Best focus of a dense grating when the mask adds a phase to its first diffraction orders

QUESTION

I image a line grating with on-axis coherent light of wavelength 193 nm. The pitch at the wafer is 300 nm and the image forms in air. A rigorous electromagnetic calculation of the mask gives both first orders a phase φ = 0.15 rad relative to the zeroth order, with fields varying as exp(−iωt). Which way does best focus move, and by how much? I have seen the shift written as φnp²/(πλ), and also with a square root in the denominator. How are the two related? I would like to see the result reached in two unrelated ways, so that I can trust the sign, and to know what each way takes for granted.

ANSWER

Best focus moves along the direction of propagation, away from the lens, by

  z_s = φ / { k₀ [ n − √(n² − (λ/p)²) ] },  k₀ = 2π/λ.

With an assumed index n = 1 for the air, this is 19.7 nm. The form φnp²/(πλ) is the small-angle limit of the same expression and gives 22.3 nm here.

Setup and conventions

λ is the vacuum wavelength, p the pitch at the wafer and n the real index of the image medium. The z axis points along the propagation direction, and z = 0 is the nominal focal plane, where the lens reproduces the relative phases that the orders have at the mask. The x axis runs across the lines, and nothing depends on y. The electric field points along y, so one complex amplitude u(x,z) describes it:

  E(x,z,t) = Re[ u(x,z) exp(−iωt) ].

Three orders reach the image. The zeroth has amplitude A > 0, and the two first orders have equal amplitudes B > 0 and the common phase φ. In the nominal plane

  u(x,0) = A + B e^{iφ} (e^{iqx} + e^{−iqx}) = A + 2B e^{iφ} cos qx,  q = 2π/p.

If a mask gives the first orders a negative sign, moving the origin of x by p/2 multiplies both by −1 and restores B > 0. So φ can be taken with |φ| < π/2, leaving aside the borderline case |φ| = π/2.

The time factor fixes the meaning of the sign. Since Re[e^{iφ}e^{−iωt}] = cos(ωt − φ), a positive φ means that the first orders lag behind the zeroth.

Write k = nk₀ for the wavenumber in the medium, and θ for the angle between a first order and the axis. One pitch along x adds a phase 2π to the +1 order, so

  k sin θ = q, or sin θ = λ/(np).

In your case θ = 40.0°. A second order would need a transverse wavenumber 2q. Here 2λ/p = 1.29 is larger than n, so 2q exceeds k and the second orders do not propagate in the air.

ROUTE 1: follow the contrast through focus

Away from z = 0 the field obeys the Helmholtz equation

  ∂²u/∂x² + ∂²u/∂z² + k²u = 0.

A term that varies as cos qx must then vary along z as exp(±iβz), with

  β = √(k² − q²) = k₀ √(n² − (λ/p)²).

With the time factor exp(−iωt), the plus sign belongs to a wave travelling towards +z. The zeroth order has no transverse variation and goes as exp(ikz). Hence

  u(x,z) = A e^{ikz} + 2B e^{i(φ+βz)} cos qx.

Let δ be the phase of the first orders relative to the zeroth on the axis x = 0:

  δ(z) = φ + βz − kz = φ − (k − β)z.

The intensity is

  |u|² = A² + 4AB cos δ cos qx + 4B² cos² qx
     = A² + 2B² + 4AB cos δ cos qx + 2B² cos 2qx.

The term with the period of the grating has the coefficient 4AB cos δ. It is the one term that changes with z. Define best focus as the plane, nearest to z = 0, where the magnitude of this coefficient is largest. That requires δ = mπ with integer m, so

  z_m = (φ − mπ)/(k − β).

For |φ| < π/2 and m ≠ 0 we have |φ − mπ| ≥ π − |φ| > |φ|. The nearest plane therefore has m = 0:

  z_s = φ/(k − β) = φ / { k₀ [ n − √(n² − (λ/p)²) ] }.

Because k > β, the shift has the sign of φ. In words, the first orders start with an extra phase φ, the zeroth order gains phase faster along z, and after the distance z_s it has made up the difference.

The same plane gives the steepest line edge for equal lines and spaces. At x = p/4 both cos qx and the slope of cos 2qx vanish. The intensity there is A² in every plane, and its logarithmic slope is

  |∂ ln|u|²/∂x| = 4q(B/A)|cos δ|.

This is largest where |cos δ| = 1. In the nominal plane δ = φ, so the edge slope is cos φ = 0.9888 times its value at best focus.

ROUTE 2: find where two sets of tilted fringes cross

This route needs neither the axial wavenumber β nor the harmonics of the intensity. It uses the directions of the beams and asks where all three arrive in phase.

Take first the zeroth order and the +1 order. They travel at angles 0 and θ to the axis. Move a distance d along the bisector of the two directions, at angle θ/2. Both beams make the angle θ/2 with this line, so both gain the phase kd cos(θ/2). Their phase difference stays constant along the bisector. The lines on which they are in phase are thus straight and tilted by θ/2 from the axis.

One point fixes each line. In the plane z = 0 the two beams are in phase where qx + φ = 0, that is, at x = −φp/(2π). The line through this point is

  x = −φp/(2π) + z tan(θ/2).

The −1 order is the mirror image in x, and its line of equal phase with the zeroth order is

  x = +φp/(2π) − z tan(θ/2).

For φ = 0 the two lines cross at the origin. The mask phase pushes them apart sideways in the plane z = 0, each by φp/(2π) = 7.16 nm. They then cross at x = 0 and

  z_s = φp / [ 2π tan(θ/2) ].

At the crossing all three beams are in phase, and |u| = A + 2B. By the triangle inequality |u| ≤ A + 2B everywhere, so no point of the image is brighter. Here best focus means the plane, nearest to z = 0, that contains such a brightest point.

The other lines of equal phase are shifted by whole pitches. The +1 family has mp added to its x, and the −1 family has m′p subtracted, with integers m and m′. Setting the two values of x equal gives crossings at

  z = [ φ − (m + m′)π ] p / [ 2π tan(θ/2) ].

For |φ| < π/2 the nearest plane has m + m′ = 0, which is the z_s above.

It remains to express the half angle through the pitch. With tan(θ/2) = (1 − cos θ)/sin θ and sin θ = λ/(np),

  z_s = φ p sin θ / [ 2π(1 − cos θ) ]
    = φλ / [ 2πn(1 − cos θ) ]
    = φ / { k₀ [ n − √(n² − (λ/p)²) ] },

because n cos θ = √(n² − (λ/p)²). This is the result of Route 1, sign included.

THE SHORT FORMULA

Multiply numerator and denominator of the result by n + √(n² − (λ/p)²). The denominator becomes k₀(λ/p)², and

  z_s = φp² [ n + √(n² − (λ/p)²) ] / (2πλ).

When λ/(np) tends to zero, the bracket tends to 2n and the shift approaches

  z_s ≈ φnp²/(πλ).

The ratio of the full result to the short one is (1 + cos θ)/2 = cos²(θ/2). The short formula therefore overstates the size of the shift at any nonzero angle and nonzero φ.

The full result stays below the short formula when both are plotted against the pitch, with λ = 193 nm, φ = 0.15 rad and n = 1 held fixed. The gap between the curves is widest at the smallest pitch, where the first orders are most steeply tilted, and narrows as the pitch grows.

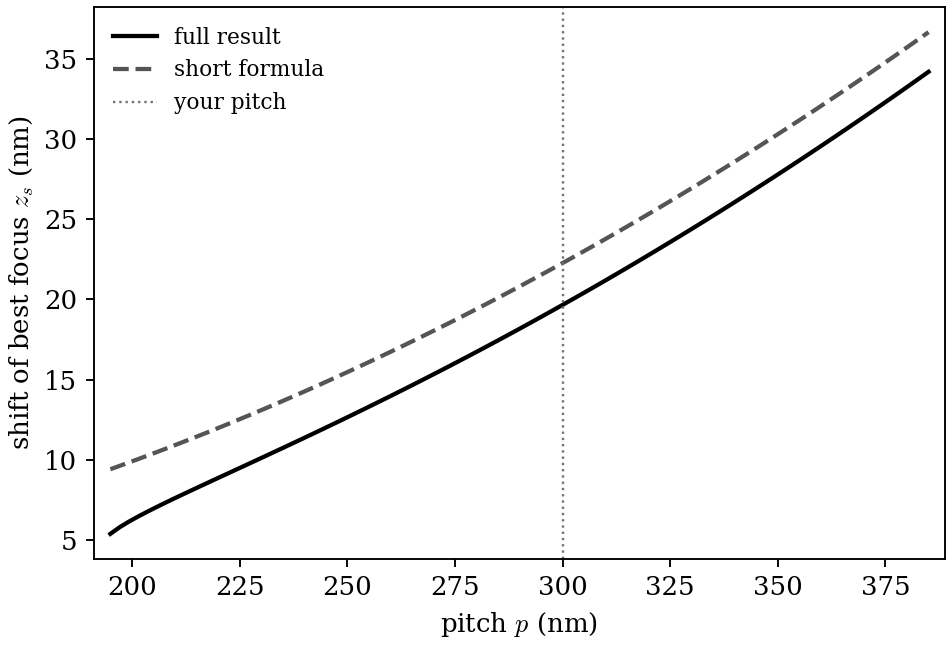

YOUR NUMBERS

  λ/p = 0.643
  √(n² − (λ/p)²) = 0.766
  full result: z_s = 19.7 nm
  short formula: 22.3 nm, too large by 13.3 %
  distance between successive planes z_m: π/(k − β) = 412 nm

The last line follows from δ = mπ. From one such plane to the next, cos δ changes sign, so the term with the period of the grating moves sideways by half a pitch while its magnitude returns.

WHAT EACH ROUTE ASSUMES

Both routes assume:

• coherent illumination along the axis at one wavelength;
• three orders in the image, with first orders equal in amplitude and phase;
• a lens that adds no relative phase between the orders in the plane z = 0;
• a uniform, lossless image medium with λ/p < n, and no wave reflected from below;
• |φ| < π/2 after the choice of origin described above.

Route 1 also assumes that u solves the Helmholtz equation and travels towards +z. Its measure of focus is the part of the intensity that has the period of the grating. The plane it selects does not depend on the ratio B/A, as long as neither amplitude is zero.

This route also covers an electric field lying in the xz plane, if |E|² is taken as the intensity. The unit field vectors of the zeroth and first orders then have the scalar product cos θ, so the coefficient becomes 4AB cos θ cos δ. The products of first orders with each other contribute a constant and a term in cos 2qx. This coefficient drops by the factor cos θ, and best focus stays at the same z_s.

Route 2 assumes that the orders are plane waves with the same wavenumber k, so that both gain equal phase along their bisector. Its measure of focus is the brightest point of the image. The bound A + 2B is reached because the three field vectors are parallel, so this argument is tied to the field along y.

The two measures of focus are different quantities. They select the same plane because both are largest when the first orders and the zeroth order are in phase at the centre of a bright line.